# Traces and dips of {111} planes: finding the miscut of a germanium wafer

A crystal plane inclined to a wafer surface meets it in a line, the *trace*, and makes an angle with it, the *dip*. Both are fixed by the orientation of the surface relative to the lattice. Here that relation is inverted to find the *miscut*, the tilt of the surface normal away from its nominal crystal direction.

## The problem

A nominally (001) germanium wafer has thickness $t$ = 175 µm, with standard deviation $\sigma_t$ = 1 µm. We take the lattice to be cubic and unstrained, and the two faces to be flat and parallel. Each of the four {111} families is marked by one flat lamella of zero width that crosses the wafer and leaves a trace on each face. The two faces are projected along the surface normal into one image.

The *offset* $d_k$ is the perpendicular distance in this image from the front trace of plane $k$ to its back trace. The planes are numbered counterclockwise, seen from outside the front face, by the direction in which the back trace is displaced. The *splay* $\gamma_{13}$ is the acute angle from front trace 1 to front trace 3, counted positive counterclockwise, and $\gamma_{24}$ is defined likewise. The following readings are made up for the exercise.

| Quantity | Reading | Standard deviation |
|---|---|---|
| $d_1$ | 141.3 µm | 0.5 µm |
| $d_2$ | 131.6 µm | 0.5 µm |
| $d_3$ | 108.1 µm | 0.5 µm |
| $d_4$ | 115.5 µm | 0.5 µm |
| $\gamma_{13}$ | 2.65° | 0.10° |
| $\gamma_{24}$ | −4.96° | 0.10° |

The errors are taken to be independent and of zero mean, with standard deviations called $\sigma_d$ for the offsets and $\sigma_\gamma$ for the splays. We seek the size and direction of the miscut, their uncertainties, and tests of the consistency of the readings. Angles in formulas are in radians.

## Trace, dip and offset

Let $\mathbf m$ be the outward unit normal of the front face and $\mathbf n$ the unit normal of a crystal plane. The trace lies in both planes and is therefore perpendicular to both normals. Its direction $\mathbf a$ and the dip $\delta$ are given by

$$\mathbf a=\mathbf m\times\mathbf n,\qquad \cos\delta=|\mathbf m\cdot\mathbf n|. \tag{1}$$

Choose the sign of $\mathbf n$ so that $\mathbf n=\mathbf g\sin\delta+\mathbf m\cos\delta$, where $\mathbf g$ is a unit vector in the surface, perpendicular to the trace. With the origin on the front trace, the crystal plane is $\mathbf n\cdot\mathbf r=0$ and the back face is $\mathbf m\cdot\mathbf r=-t$. On their intersection $(\mathbf g\cdot\mathbf r)\sin\delta=t\cos\delta$, so the back trace is displaced along $\mathbf g$ by

$$d=t\cot\delta. \tag{2}$$

The four {111} normals $\mathbf n_1,\dots,\mathbf n_4$ are the unit vectors along $[111]$, $[\bar111]$, $[\bar1\bar11]$ and $[1\bar11]$.

**The (001) wafer.** For $\mathbf m$ along $[001]$, all four products $\mathbf m\cdot\mathbf n_k$ equal $1/\sqrt3$. The common dip is $\arccos(1/\sqrt3)$ = 54.74°. By (1), planes 1 and 3 have traces along $[\bar110]$, and planes 2 and 4 have traces along $[110]$. The traces thus follow two perpendicular ⟨110⟩ directions, and both splays vanish. Every offset is $t/\sqrt2$, here 123.7 µm.

**The (111) wafer.** For $\mathbf m=\mathbf n_1$, plane 1 is parallel to the surface and leaves no trace. The other three have $|\mathbf m\cdot\mathbf n_k|=1/3$ and dip at $\arccos(1/3)$ = 70.53°. Their traces run along $[0\bar11]$, $[1\bar10]$ and $[10\bar1]$. The cosine between any two of these directions has magnitude 1/2, so the lines are 60° apart. The offset is $t/(2\sqrt2)$, or 61.9 µm at the same thickness.

The mean of the four readings, 124.1 µm, is within one percent of the (001) value. The difference $d_1-d_3$ = 33.2 µm, however, exceeds ten times $\sigma_d$, so the model must allow for a tilted surface.

## The forward model

Use the right-handed orthonormal axes $\mathbf e_1,\mathbf e_2,\mathbf e_3$ along $[110]$, $[\bar110]$ and $[001]$. With $s=\sqrt{2/3}$ and $c=1/\sqrt3$, the normals are

$$\mathbf n_{1,3}=(\pm s,\,0,\,c),\qquad \mathbf n_{2,4}=(0,\,\pm s,\,c),$$

where the upper sign belongs to the first index. A quarter turn about $\mathbf e_3$ permutes these four vectors, so the choice of plane 1 is a convention that fixes the origin of azimuth. Write the surface normal as

$$\mathbf m=(u,v,w)=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).$$

The miscut angle is $\theta$, and the azimuth $\varphi$ runs from $[110]$ toward $[\bar110]$. We restrict the miscut to $\tan\theta<1/\sqrt2$, which keeps every $\mathbf m\cdot\mathbf n_k$ positive. The dip cosines $C_k=\cos\delta_k$ are then

$$C_{1,3}=cw\pm su,\qquad C_{2,4}=cw\pm sv. \tag{3}$$

For the splays we use two vector identities:

$$\mathbf a_j\times\mathbf a_k=\mathbf m\,[\mathbf m\cdot(\mathbf n_j\times\mathbf n_k)],\qquad \mathbf a_j\cdot\mathbf a_k=\mathbf n_j\cdot\mathbf n_k-C_jC_k.$$

At zero miscut $\mathbf a_1$ and $\mathbf a_3$ are antiparallel, so $\gamma_{13}$ is the angle from $\mathbf a_1$ to $-\mathbf a_3$. Since $\mathbf n_1\times\mathbf n_3=-2sc\,\mathbf e_2$, the cross product of $\mathbf a_1$ and $-\mathbf a_3$ is $(2\sqrt2/3)\,v\,\mathbf m$. Since $\mathbf n_1\cdot\mathbf n_3=-1/3$ and $w^2=1-u^2-v^2$, their scalar product is $(2-3u^2-v^2)/3$. The other pair follows in the same way from $\mathbf n_2\times\mathbf n_4=2sc\,\mathbf e_1$, and

$$\tan\gamma_{13}=\frac{2\sqrt2\,v}{2-3u^2-v^2},\qquad \tan\gamma_{24}=-\frac{2\sqrt2\,u}{2-u^2-3v^2}. \tag{4}$$

To first order in the miscut, the component $u$ makes the dips of planes 1 and 3 unequal and splays the traces of planes 2 and 4. The component $v$ does the same with the pairs exchanged. Offsets and splays therefore give two separate determinations of $(u,v)$.

## Inverting the readings

### From the offsets

Equation (2) converts each offset into a dip cosine:

$$C_k=\frac{d_k}{\sqrt{d_k^2+t^2}}. \tag{5}$$

| Plane | $C_k$ | Dip |
|---|---|---|
| 1 | 0.6282 | 51.08° |
| 2 | 0.6010 | 53.06° |
| 3 | 0.5255 | 58.30° |
| 4 | 0.5508 | 56.58° |

Subtracting within each pair of (3) removes $w$ and gives the estimates

$$u_d=\frac{C_1-C_3}{2s},\qquad v_d=\frac{C_2-C_4}{2s}. \tag{6}$$

Their values are $u_d$ = 0.0629 and $v_d$ = 0.0307.

Four offsets and two unknowns leave two constraints. Adding the pairs in (3), and then summing the squares with $u^2+v^2+w^2=1$, gives

$$Q\equiv C_1-C_2+C_3-C_4=0,\qquad \sum_{k=1}^4\frac{d_k^2}{d_k^2+t^2}=\frac43. \tag{7}$$

Neither contains the miscut. The readings give $Q$ = 0.0019. The sum in the second constraint falls monotonically from 4 to 0 as $t$ increases from zero, so that constraint has a single positive root $t_c$. This root is a thickness inferred from the offsets without the stated value of $t$, and it equals 175.2 µm.

### From the splays

Rearranging (4) gives

$$u=-\frac{2-u^2-3v^2}{2\sqrt2}\tan\gamma_{24},\qquad v=\frac{2-3u^2-v^2}{2\sqrt2}\tan\gamma_{13}. \tag{8}$$

We iterate these equations, starting with $u=v=0$ on the right. The first pass gives $u$ = 0.06137 and $v$ = 0.03273. The third gives $u_\gamma$ = 0.06115 and $v_\gamma$ = 0.03253, which reproduce both splay readings to better than one part in $10^4$.

## How the errors carry through

Errors, denoted by $\Delta$, are propagated to first order. Unless stated otherwise, the derivatives are evaluated at zero miscut, where $\sin\delta_k=s$ and $\cos\delta_k=c$.

### Random errors of the readings

Differentiating (5) at arbitrary dip gives

$$\Delta C_k=\frac{\sin^3\delta_k}{t}\,\Delta d_k-C_k(1-C_k^2)\,\frac{\Delta t}{t}. \tag{9}$$

At fixed thickness, (6) then yields $\Delta u_d=s^2(\Delta d_1-\Delta d_3)/(2t)=(\Delta d_1-\Delta d_3)/(3t)$. The same relation holds for $v_d$ with planes 2 and 4. The two estimates use different readings, so they are uncorrelated, and each has the standard deviation

$$\varepsilon_d=\frac{\sqrt2\,\sigma_d}{3t}. \tag{10}$$

Its value is 0.00135. Keeping the measured dips in (9) gives instead $\sigma_d(\sin^6\delta_1+\sin^6\delta_3)^{1/2}/(2st)$ = 0.00136 for $u_d$, which differs from (10) by less than two percent.

Linearizing (4) gives $\Delta\gamma_{13}=\sqrt2\,\Delta v$ and $\Delta\gamma_{24}=-\sqrt2\,\Delta u$. The splay estimates are thus also uncorrelated, each with

$$\varepsilon_\gamma=\frac{\sigma_\gamma}{\sqrt2}, \tag{11}$$

which equals 0.00123. Equation (10) varies as $1/t$, whereas (11) does not contain $t$. The two are equal at $t=2\sigma_d/(3\sigma_\gamma)$ = 191 µm. The present wafer is thinner than this, so its splays give the more precise estimate.

The plot below shows (10) and (11) against thickness for $\sigma_d$ = 0.5 µm and $\sigma_\gamma$ = 0.10°, together with the standard deviation $\varepsilon$ of the weighted mean formed later in (14). The splays set the precision of this mean in thin wafers, and the offsets set it in thick ones. Combining the two gains most, a factor of $\sqrt2$, at the crossing, which lies close to the present thickness of 175 µm.

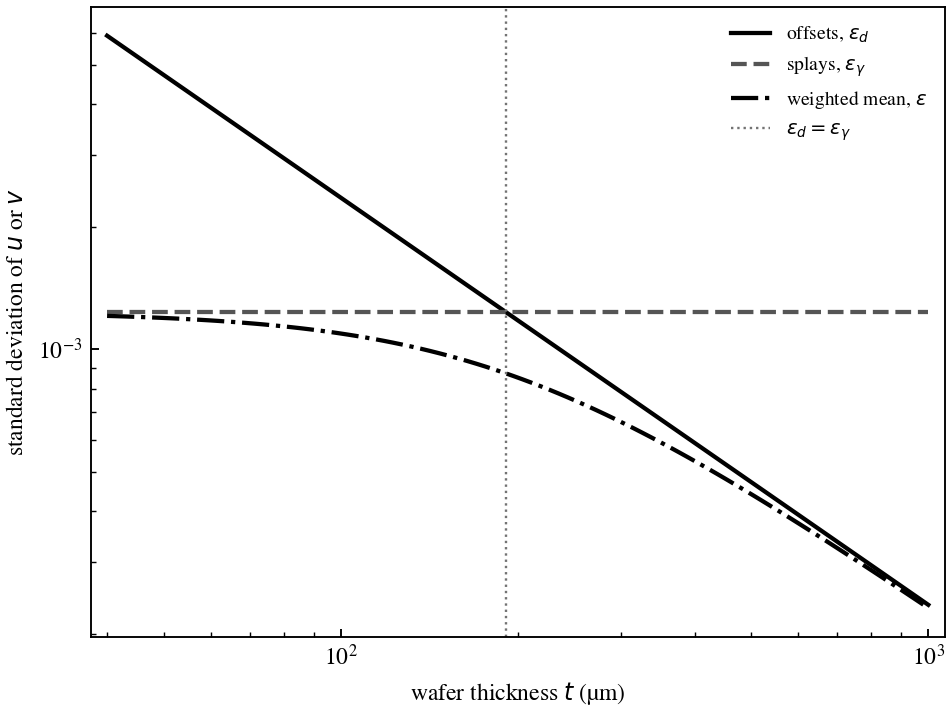

### The two constraints

A thickness error shifts all four cosines equally and drops out of $Q$. The four offset errors add in quadrature to $\sigma_Q=2s^3\sigma_d/t$ = 0.0031. The observed $Q$ lies within one standard deviation of zero.

The second constraint requires $\sum_k C_k\,\Delta C_k=0$. Inserting (9) gives $s^3\sum_k\Delta d_k=4cs^2\,\Delta t_c$, or

$$\Delta t_c=\frac{\sqrt2}{4}\sum_k\Delta d_k.$$

The standard deviation of $t_c$ is therefore $\sigma_d/\sqrt2$ = 0.35 µm. The difference $t_c-t$ = 0.21 µm is smaller than this, so the readings pass both tests.

### An error in the thickness

For this error we keep the miscut finite and take the offsets to be free of error. Equations (6) and (9) give

$$\Delta u_d=-u\,\bigl[1-(C_1^2+C_1C_3+C_3^2)\bigr]\frac{\Delta t}{t}.$$

By (3), $C_1^2+C_1C_3+C_3^2=w^2+2u^2/3$. Treating $v_d$ likewise, we obtain

$$\frac{\Delta u_d}{u}=-\Bigl(\frac{u^2}{3}+v^2\Bigr)\frac{\Delta t}{t},\qquad \frac{\Delta v_d}{v}=-\Bigl(u^2+\frac{v^2}{3}\Bigr)\frac{\Delta t}{t}. \tag{12}$$

The brackets vanish at zero miscut because the coefficient $C(1-C^2)$ in (9) is stationary at $C=1/\sqrt3$, the dip cosine of the (001) wafer. With $\Delta t=\sigma_t$ and the estimates (6), the shifts of $u_d$ and $v_d$ have magnitudes 8.1 × 10⁻⁷ and 7.5 × 10⁻⁷. Both are below one hundredth of $\varepsilon_d$, and we omit them from the final uncertainty.

### An error in the overlay of the faces

Suppose the image of the back face is displaced by a vector $\mathbf b=(b_1,b_2)$ in the surface. Each offset changes by $\mathbf b\cdot\mathbf g_k$. At zero miscut $\mathbf g_{1,3}=\pm\mathbf e_1$ and $\mathbf g_{2,4}=\pm\mathbf e_2$, so

$$\Delta u_d=\frac{2b_1}{3t},\qquad \Delta v_d=\frac{2b_2}{3t}. \tag{13}$$

One micrometre of displacement imitates a tilt of 0.22°. The changes cancel within each pair of opposite planes, so neither constraint in (7) detects them at this order.

The splays are read on a single face and do not depend on $\mathbf b$. Comparing the two determinations therefore measures the displacement:

$$b_1=\tfrac32\,t\,(u_d-u_\gamma),\qquad b_2=\tfrac32\,t\,(v_d-v_\gamma).$$

The results are $b_1$ = 0.45 µm and $b_2$ = -0.47 µm, each with standard deviation $\tfrac32t(\varepsilon_d^2+\varepsilon_\gamma^2)^{1/2}$ = 0.48 µm. Both lie within two standard deviations of zero.

## The inferred orientation

Adopt $\mathbf b=0$ as a premise. The two determinations are then independent estimates of the same quantities, and their weighted mean has least variance for inverse-variance weights:

$$u=\varepsilon^2\Bigl(\frac{u_d}{\varepsilon_d^2}+\frac{u_\gamma}{\varepsilon_\gamma^2}\Bigr),\qquad \frac1{\varepsilon^2}=\frac1{\varepsilon_d^2}+\frac1{\varepsilon_\gamma^2}, \tag{14}$$

and likewise for $v$. This gives $u$ = 0.0619 and $v$ = 0.0317, each with $\varepsilon$ = 0.0009.

The angles follow from $\sin\theta=(u^2+v^2)^{1/2}$ and $\tan\varphi=v/u$, with $\varphi$ in the first quadrant because both components are positive. In the $(u,v)$ plane a radial error equals $\cos\theta\,\Delta\theta$ and a tangential error equals $\sin\theta\,\Delta\varphi$. The errors of $u$ and $v$ are equal in variance and uncorrelated, so these two components also have standard deviation $\varepsilon$. For $\varepsilon\ll\sin\theta$, therefore,

$$\sigma_\theta=\frac{\varepsilon}{\cos\theta},\qquad \sigma_\varphi=\frac{\varepsilon}{\sin\theta}. \tag{15}$$

Here $\varepsilon/\sin\theta$ = 0.013. The surface normal is tilted from $[001]$ by

**$\theta$ = (3.99 ± 0.05)°, at azimuth $\varphi$ = (27.1 ± 0.7)° from $[110]$ toward $[\bar110]$.**

Putting this orientation back into (2), (3) and (4) reproduces every reading to within two standard deviations:

| Quantity | Reading | Model |
|---|---|---|
| $d_1$ | 141.3 µm | 140.7 µm |
| $d_2$ | 131.6 µm | 131.9 µm |
| $d_3$ | 108.1 µm | 108.1 µm |
| $d_4$ | 115.5 µm | 115.3 µm |
| $\gamma_{13}$ | 2.65° | 2.58° |
| $\gamma_{24}$ | −4.96° | -5.02° |

If $\mathbf b$ is left free, the two offset differences are spent on determining $b_1$ and $b_2$, and the orientation rests on the splays. Equation (15) with $\varepsilon_\gamma$ in place of $\varepsilon$ then gives $\theta$ = (3.97 ± 0.07)° and $\varphi$ = (28.0 ± 1.0)°.